Dear colleague,

A row of Pb chain units on Si(111) is driven from √7×√3 towards √3×√3. One parameter is changed at a time: the drive, the strength of the repulsion, its range, or the phase chosen. Which way does the row respond, and by how much?

THE MODEL

Number equal slots along the row. Slot i holds a √7×√3 unit (nᵢ = 0) or a √3×√3 unit (nᵢ = 1). The model energy, with each pair counted once, is

H = Σ V(|i−j|) nᵢ nⱼ − μ Σ nᵢ.

Here μ, the drive, is the energy gained when an isolated √3×√3 unit replaces a √7×√3 unit. The fraction of √3×√3 units is ρ. I consider ground states of a long row and take

V(r) = A x^(r−1), r = 1, 2, 3, …, 0 < x < 1.

So A is the repulsion between neighbours, and x is the factor by which it drops per slot; a larger x means a longer range. I assume A = 20 meV and x = 0.3. All energies below belong to this model, not to measured Pb rows.

The starting point is the middle of the ρ = 1/2 phase. The questions are:

1. μ is raised by 10 meV, or by 18 meV. What happens to ρ?
2. After the larger rise, A goes from 20 to 25 meV at fixed μ. What happens to ρ?
3. At the original A, x goes from 0.3 to 0.4. Which phases gain stability?
4. The phase 2/5 is chosen instead of 1/5. Does the width of its μ interval change?

WHERE THE WIDTHS COME FROM

In a periodic arrangement of density ρ, the distance from a √3×√3 unit to its k-th successor averages k/ρ. Because V is convex, the mean repulsion at order k is least when these distances take only the integers next to k/ρ, or k/ρ itself if it is an integer. The positions floor(j/ρ), with j running over the integers, achieve this for every k at once. That is the most uniform sequence, so it is the ground state at density ρ.

For r ≤ k/ρ ≤ r+1, order k contributes to the energy per slot

ρ[(r+1)V(r) − rV(r+1)] + k[V(r+1) − V(r)].

Its slope in ρ is (r+1)V(r) − rV(r+1). At ρ = p/q, in lowest terms, the slope jumps where k/ρ is an integer, that is for k = mp with k/ρ = mq. Just above p/q one has r = mq−1, just below r = mq. The energy per slot is convex in ρ, so p/q is the ground state for every μ between the two total slopes. The difference is the width

Δμ(q) = Σ mq {[V(mq+1) − V(mq)] − [V(mq) − V(mq−1)]}, m = 1, 2, 3, …

The numerator p has dropped out. For the exponential repulsion the sum gives

Δμ(q) = A q x^(q−2) / S², S = 1 + x + … + x^(q−1).

Do these intervals leave room for anything else? Write D(n) = [V(n+1) − V(n)] − [V(n) − V(n−1)]. Each of the n−1 fractions 1/n, …, (n−1)/n, reduced to lowest terms, contributes nD(n) to the sum of all widths. The sum is therefore Σ n(n−1)D(n). In it V(r) has the coefficient r(r+1) + (r−1)(r−2) − 2r(r−1) = 2, so the widths add up to 2ΣV(r) = A · 2/(1−x).

This equals the whole span between the end phases. For μ ≤ 0 the row is all √7×√3. Exchanging the two kinds of unit turns μ into 2ΣV(r) − μ, so for μ ≥ 2ΣV(r) it is all √3×√3. The steps fill the μ axis up to a set of zero total length: a complete devil's staircase. With the assumed values the span is 57.1 meV, and the steps with q ≤ 12 cover 99.99 % of it.

1. RAISING THE DRIVE

Reasoning: a larger μ cannot lower ρ. Inside a step, however, ρ does not respond at all. The first rise matters only if it exceeds half the width of the 1/2 step.

Calculation: exchange symmetry puts the middle of this step at μ = A/(1−x) = 28.6 meV. Its half-width is A/(1+x)² = 11.8 meV. A rise of 10 meV stays inside, so the change in ρ is zero.

For the larger rise we need the 2/3 step. It mirrors the 1/3 step, whose upper edge is

A[3x(1−x)/(1−x³)² + x²/(1−x³)] = 15.2 meV.

Subtracting this from the span gives the lower edge of the 2/3 step, 42.0 meV. Adding Δμ(3) gives the upper edge, 51.3 meV. A rise of 18 meV brings μ to 46.6 meV, inside this step. So ρ rises from 1/2 to 2/3, and on the way μ crosses a step for every fraction between them.

2. STRENGTHENING THE REPULSION

Reasoning: dividing H by A leaves μ/A and x as the parameters. Raising A at fixed μ lowers μ/A, so ρ can fall or stay, but not rise. Every step also widens in proportion to A.

Calculation: at A = 25 meV all widths are 25 % larger. The 1/2 step now runs from 20.9 to 50.5 meV. The unchanged drive of 46.6 meV lies within it. The row falls back from ρ = 2/3 to ρ = 1/2.

3. LENGTHENING THE RANGE

Reasoning: it is tempting to expect every step to widen. But a width measures the curvature of V, not its size. For q = 2, a longer range brings V(2) closer to the fixed V(1), and the step narrows: Δμ(2) = A · 2/(1+x)² falls with x. For larger q, V near r = q is itself small at short range, and lifting it can raise the curvature.

The sign follows from

d ln Δμ(q) / d ln x = q − 2 − 2⟨j⟩,

where ⟨j⟩ is the mean of j = 0, …, q−1 with weights x^j. This mean grows with x and lies below x/(1−x), which is 0.667 at x = 0.4. Hence every step with q ≥ 4 widens over the whole change. For q = 3 the sign is that of 1 − x − 3x², positive up to its root x = 0.434. The change ends below this value, so the q = 3 steps widen too.

Calculation, with A = 20 meV:

q = 2: from 23.7 to 20.4 meV, a loss of 13.8 %
q = 3: from 9.32 to 9.86 meV, a gain of 5.86 %
q = 5: from 1.33 to 2.35 meV, a gain of 76.9 %

The 1/2 phase loses stability while all the other intermediate phases gain it. Beyond x = 0.434 the q = 3 steps would narrow again.

The exchange of stability when the range grows can be followed in the widths Δμ(q), plotted here against x for q = 2 to 5 at fixed A = 20 meV. Between the marked values x = 0.3 and x = 0.4, the q = 2 curve falls while the other three rise. The q = 3 curve changes least in meV, because it is already close to its maximum.

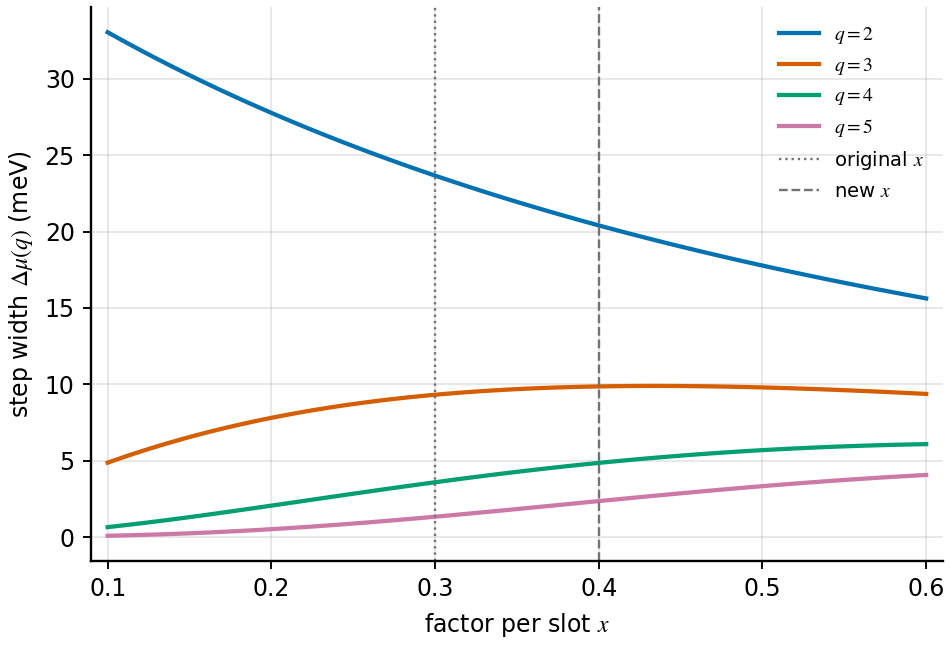

4. CHOOSING 2/5 INSTEAD OF 1/5

Reasoning: doubling the number of √3×√3 units per period suggests a different width. Yet the slope jumps only at distances that are multiples of the period q, and q is 5 in both phases.

Calculation: at x = 0.3 and A = 20 meV both widths are 1.33 meV, so the change is zero. What does change is the position: the 2/5 step lies at larger μ, because ρ cannot decrease as μ rises.